# Notes: n-body expansion of the XAFS signal and the bond angles of amorphous silicon

**Conventions.** The photoabsorber is atom 0, its neighbours are 1, 2, …, and $k$ is the photoelectron wavenumber. I write $\chi=(\mu-\mu_0)/\mu_0$, with $\mu_0$ the absorption of the isolated absorber. $\chi(0,S)$ is the signal of a cluster holding the absorber and the set $S$ of neighbours, so $\chi(0)=0$. The mean number density is $\rho$.

## Problem 1. Split the signal into irreducible parts

Define signals $\gamma_n$ that belong to groups of $n$ atoms and add up to the signal of the whole cluster. Find $\gamma_4$ in terms of cluster signals.

**Solution.** I start from the smallest cluster and assign to each larger one what its subclusters have not yet supplied:

$$\gamma_2(0,i)=\chi(0,i),$$
$$\gamma_3(0,i,j)=\chi(0,i,j)-\gamma_2(0,i)-\gamma_2(0,j).$$

In general, $\gamma(S)$ is $\chi(0,S)$ minus the $\gamma$ of every non-empty proper subset of $S$. Moving the subtracted terms to the other side gives, for a finite set $A$ of neighbours,

$$\chi(0,A)=\sum_i\gamma_2(0,i)+\sum_{i<j}\gamma_3(0,i,j)+\sum_{i<j<l}\gamma_4(0,i,j,l)+\dots$$

The sum ends at the term that contains all the atoms. The recursion has the explicit solution

$$\gamma(S)=\sum_{T\subseteq S}(-1)^{|S|-|T|}\chi(0,T).$$

To prove it, I insert this form into the sum over all $S\subseteq A$. A given $\chi(0,T)$ then has the coefficient $\sum_j(-1)^j\binom{m}{j}=(1-1)^m$, with $m=|A|-|T|$. This vanishes for $m>0$ and equals 1 for $m=0$, so $\chi(0,A)$ alone survives. For three neighbours,

$$\gamma_4=\chi(0,1,2,3)-\chi(0,1,2)-\chi(0,1,3)-\chi(0,2,3)+\chi(0,1)+\chi(0,2)+\chi(0,3).$$

As a check I use the trial signal $\chi=(\sum_i a_i)^3$. The formula returns $\gamma_4=6a_1a_2a_3$, the part of the cube that involves all three neighbours at once.

## Problem 2. Average over the structure

Express $\langle\chi\rangle$ through the pair and triplet distribution functions of an isotropic, one-component material.

**Solution.** I take each $\gamma_n$ to vanish beyond a finite radius, so that the integrals converge. By definition, $\rho g_2(r)\,d^3r$ is the mean number of atoms in $d^3r$ at distance $r$ from the absorber. Likewise $\rho^2g_3\,d^3r_1d^3r_2$ is the mean number of *ordered* pairs of distinct neighbours, the first in $d^3r_1$ and the second in $d^3r_2$.

The sum in Problem 1 runs over $i<j$, hence over unordered pairs. An integral over all $\mathbf r_1,\mathbf r_2$ meets each pair twice, which calls for a factor $1/2$. With $\theta$ the angle at the absorber, the orientations integrate to

$$d^3r_1\,d^3r_2\to 4\pi r_1^2dr_1\;2\pi r_2^2\sin\theta\,dr_2\,d\theta .$$

The average is therefore

$$\boxed{\langle\chi\rangle=\rho\int4\pi r^2g_2\gamma_2\,dr+\frac{\rho^2}{2}\int8\pi^2r_1^2r_2^2\sin\theta\,g_3\gamma_3\,dr_1dr_2d\theta+\dots}$$

By the same counting, the $n$-body term carries $\rho^{n-1}/(n-1)!$.

To check the factor $1/2$, I set $g_3=1$, and $\gamma_3=1$ when both neighbours lie within a radius $a$, zero otherwise. With $\bar n=4\pi\rho a^3/3$ the triplet term gives $\bar n^2/2$. Uncorrelated atoms have a Poisson count $N$, for which $\langle N(N-1)/2\rangle=\bar n^2/2$ as well.

## Problem 3. Find $\gamma_2$ and $\gamma_3$ in a scattering model

Each atom scatters $s$ waves only, and the final state at the absorber is an $s$ wave. Find the leading forms of $\gamma_2$ and $\gamma_3$.

**Solution.** The model has real $k$, a phase shift $\delta_0$ at the absorber and $\delta$ at each neighbour. Then $t_0=e^{i\delta_0}\sin\delta_0$ and $t=e^{i\delta}\sin\delta$. A wave passes between sites with $G_{ij}=e^{ikr_{ij}}/(kr_{ij})$ for $i\ne j$ and $G_{ii}=0$. Summing all scattering sequences gives

$$\tau=(T^{-1}-G)^{-1},\qquad \chi=\frac{\operatorname{Im}\tau_{00}}{\sin^2\delta_0}-1,$$

where $T$ is the diagonal matrix of the scattering amplitudes. For the isolated absorber $\operatorname{Im}t_0=\sin^2\delta_0$, hence $\chi=0$ as required.

With one neighbour, $\tau_{00}=1/(t_0^{-1}-tG_{01}^2)$. With two neighbours, eliminating them from the matrix equation gives

$$\tau_{00}=\left[\frac1{t_0}-\frac{t\,G_{01}^2+t\,G_{02}^2+2t^2G_{01}G_{12}G_{20}}{1-t^2G_{12}^2}\right]^{-1}.$$

I expand in powers of $G$. The second-order terms of the triplet are $t_0^2t(G_{01}^2+G_{02}^2)$, and the two pair signals remove them. The first survivor is of third order, $2t_0^2t^2G_{01}G_{12}G_{20}$: the closed loop 0–1–2–0, run in both directions. Since $t_0^2/\sin^2\delta_0=e^{2i\delta_0}$, the lowest orders are

$$\gamma_2\simeq\frac{\sin\delta}{k^2r^2}\sin(2kr+2\delta_0+\delta),$$
$$\gamma_3\simeq\frac{2\sin^2\delta}{k^3r_1r_2d}\sin\big(k(r_1+r_2+d)+2\delta_0+2\delta\big),$$

with $d=r_{12}$. The pair signal oscillates with twice a distance, the triplet signal with the perimeter of a triangle. I use these lowest orders from here on.

## Problem 4. What a smooth tail of $g_2$ does to the signal

Add a broad hump $\delta g=h\,e^{-(r-r_t)^2/2s^2}$ to $g_2$, with $r_t\gg s$. Compare its effect on XAFS with its effect on the structure factor.

**Solution.** The factor $r^2$ of the shell cancels the $1/r^2$ of $\gamma_2$. I extend the lower limit to $-\infty$, as $r_t\gg s$ permits while $e^{-2k^2s^2}$ stays well above $e^{-r_t^2/2s^2}$. The Gaussian integral then gives a signal of amplitude

$$|\delta\chi|=\frac{4\pi\rho\,|h|\sin\delta}{k^2}\,s\sqrt{2\pi}\;e^{-2k^2s^2}.$$

The structure factor is

$$S(q)=1+\rho\int4\pi r^2(g_2-1)\frac{\sin qr}{qr}\,dr .$$

At $q\to0$ the hump changes it by $\delta S(0)=4\pi\rho h\,s\sqrt{2\pi}\,(r_t^2+s^2)$, with no such damping. Eliminating $h$ gives

$$|\delta\chi|=\frac{\sin\delta\;e^{-2k^2s^2}}{k^2(r_t^2+s^2)}\,|\delta S(0)|.$$

For numbers I take an assumed hump at $r_t=$ 8 Å with assumed width $s=$ 1 Å and assumed strength $\delta S(0)=$ 0.1, and an assumed phase shift $\delta=$ 0.5 rad. At $k=$ 2 Å$^{-1}$ the signal amplitude is 6.19 × 10⁻⁸.

The broad part of $g_2$ thus enters at low $k$ and is damped as a Gaussian above it. An inversion that uses a window at higher $k$ leaves $h$ undetermined once $|\delta\chi|$ falls below the noise. A value of $S(0)$ fixes this one amplitude. $S(q)$ at all $q$ fixes the whole function $g_2$, by the inverse sine transform.

For a one-component fluid in thermal equilibrium, the compressibility theorem supplies $S(0)=\rho k_BT\kappa_T$, with $\kappa_T$ the isothermal compressibility. For an amorphous network I do not assume equilibrium, so there I impose $S(q)$ itself.

## Problem 5. Let the bond angles enter

Take a model network for amorphous silicon in which every atom has four bonds and no ring has three or four members. The bonds have mean length $R$ and the bond angles are distributed as $P(\theta)$, with $\int P\,d\theta=1$. Find the signals that carry $P(\theta)$.

**Solution.** I keep the triplets that contain two bonds. They come in two kinds:

- The absorber is the middle atom. Four neighbours form $4\cdot3/2=6$ pairs.
- The absorber is an end atom. Each of its four neighbours has three further bonds, which gives $4\cdot3=12$ triplets.

For the first kind, the triplet measure of Problem 2, integrated over the bond lengths, is $6P(\theta)\,d\theta$. The factor $\sin\theta$ is thus already inside $P$. For the second kind, I change variables to the two bonds and the angle at the middle atom, which gives $12P(\theta)\,d\theta$. The lowest-order $\gamma_3$ is the same for both kinds, because it depends on the three sides symmetrically. So 18 triangles contribute alike. The 12 end atoms are distinct, because the network has no four-membered rings, and they form the second shell of $\gamma_2$.

The third side of a triangle obeys $d^2=r_1^2+r_2^2-2r_1r_2\cos\theta$. I assume a mean angle with $\cos\theta_0=-1/3$, the tetrahedral value, so that $d_0=2R\sqrt{2/3}$. Differentiating at $r_1=r_2=R$ gives

$$\frac{\partial d}{\partial r_1}=\frac{\partial d}{\partial r_2}=\sqrt{\tfrac23},\qquad\frac{\partial d}{\partial\theta}=\frac{R}{\sqrt3}.$$

Let $r_1$, $r_2$ and $\theta$ be independent Gaussian variables of standard deviations $\sigma_R,\sigma_R,\sigma_\theta$. To linear order, the variances of the second-shell distance $d$ and of the perimeter $L=r_1+r_2+d$ are

$$\sigma_d^2=\tfrac43\sigma_R^2+\tfrac13R^2\sigma_\theta^2,$$
$$\sigma_L^2=2\left(1+\sqrt{\tfrac23}\right)^2\sigma_R^2+\tfrac13R^2\sigma_\theta^2 .$$

A phase $kL$ averages to a factor $e^{-k^2\sigma_L^2/2}$, and a phase $2kd$ to $e^{-2k^2\sigma_d^2}$. With the prefactors taken at the mean geometry, the amplitudes are

$$A_2=\frac{12\sin\delta}{k^2d_0^2}e^{-2k^2\sigma_d^2},\qquad A_3=\frac{36\sin^2\delta}{k^3R^2d_0}e^{-k^2\sigma_L^2/2}.$$

The angular spread enters the exponent of $A_2$ as $\tfrac23k^2R^2\sigma_\theta^2$ and that of $A_3$ as $\tfrac16k^2R^2\sigma_\theta^2$. Angular disorder therefore has a four times smaller exponent in the triplet signal than in the second-shell pair signal.

## Problem 6. Obtain the bond-angle width of amorphous silicon

For the model network, I take an assumed bond length $R=$ 2.35 Å. Two made-up readings stand for a fit: $\sigma_R=$ 0.05 Å from the first-shell $\gamma_2$, and $\sigma_L=$ 0.27 Å from the damping of $\gamma_3$. Find $\sigma_\theta$, and the range of $k$ in which the triplet signal exceeds the second-shell pair signal.

**Solution.** I solve the perimeter variance for the angle:

$$\boxed{\sigma_\theta=\frac{\sqrt3}{R}\sqrt{\sigma_L^2-2\left(1+\sqrt{2/3}\right)^2\sigma_R^2}}$$

The result is $\sigma_\theta=$ 10.0°. In this model the bond-angle distribution is a Gaussian of that standard deviation about $\theta_0=$ 109°. Had I put all the perimeter disorder into the angle, I would have found 11.4°, so the bond-length term has to be subtracted first.

I next test the linear step at $k=$ 5 Å$^{-1}$ with the bond lengths held at $R$. The linear formula damps the loop by $e^{-k^2R^2\sigma_\theta^2/6}=$ 0.494. Direct integration of $(d_0/d)\,e^{ikd(\theta)}$ over the Gaussian $P(\theta)$, cut at six standard deviations, gives the modulus 0.495. The two agree within 3 percent.

With the same phase shift $\delta$ as in Problem 4, held constant in $k$, the amplitudes at this $k$ are:

| Signal | Groups per absorber | Amplitude |
|---|---:|---:|
| first-shell $\gamma_2$ | 4 | 0.0123 |
| second-shell $\gamma_2$ | 12 | 7.88 × 10⁻⁴ |
| two-bond $\gamma_3$ | 18 | 0.00126 |

The first line uses $4\sin\delta\,e^{-2k^2\sigma_R^2}/(kR)^2$. The triplet signal is larger than the second-shell pair signal here. Their ratio is

$$\frac{A_3}{A_2}=\frac{3d_0\sin\delta}{kR^2}\,e^{\beta k^2},\qquad\beta=2\sigma_d^2-\tfrac12\sigma_L^2 .$$

The readings make $\beta$ positive, so the ratio has its minimum at $k=1/\sqrt{2\beta}=$ 2.45 Å$^{-1}$ and rises beyond it. At the minimum it is 0.671, and it reaches 1 on the rising side at $k=$ 4.14 Å$^{-1}$. Above that wavenumber the two-bond triplets of the model carry the bond-angle distribution with a larger amplitude than the second shell does. A fit with $\gamma_2$ alone would leave out this larger term, whereas the expansion gives it its own count, phase and damping.

The plot below shows $A_3/A_2$ against $k$, with $R=$ 2.35 Å, $\sigma_R=$ 0.05 Å, $\sigma_L=$ 0.27 Å and $\delta=$ 0.5 rad held fixed. The ratio passes through a shallow minimum below 1, then climbs ever more steeply through the crossover at $k=$ 4.14 Å$^{-1}$.

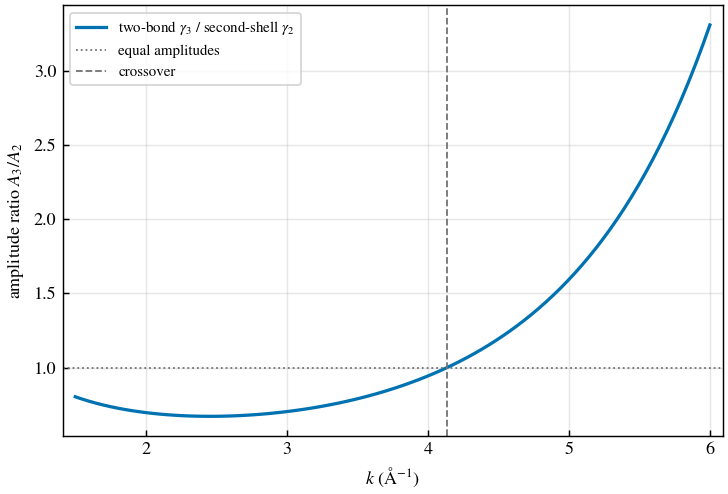

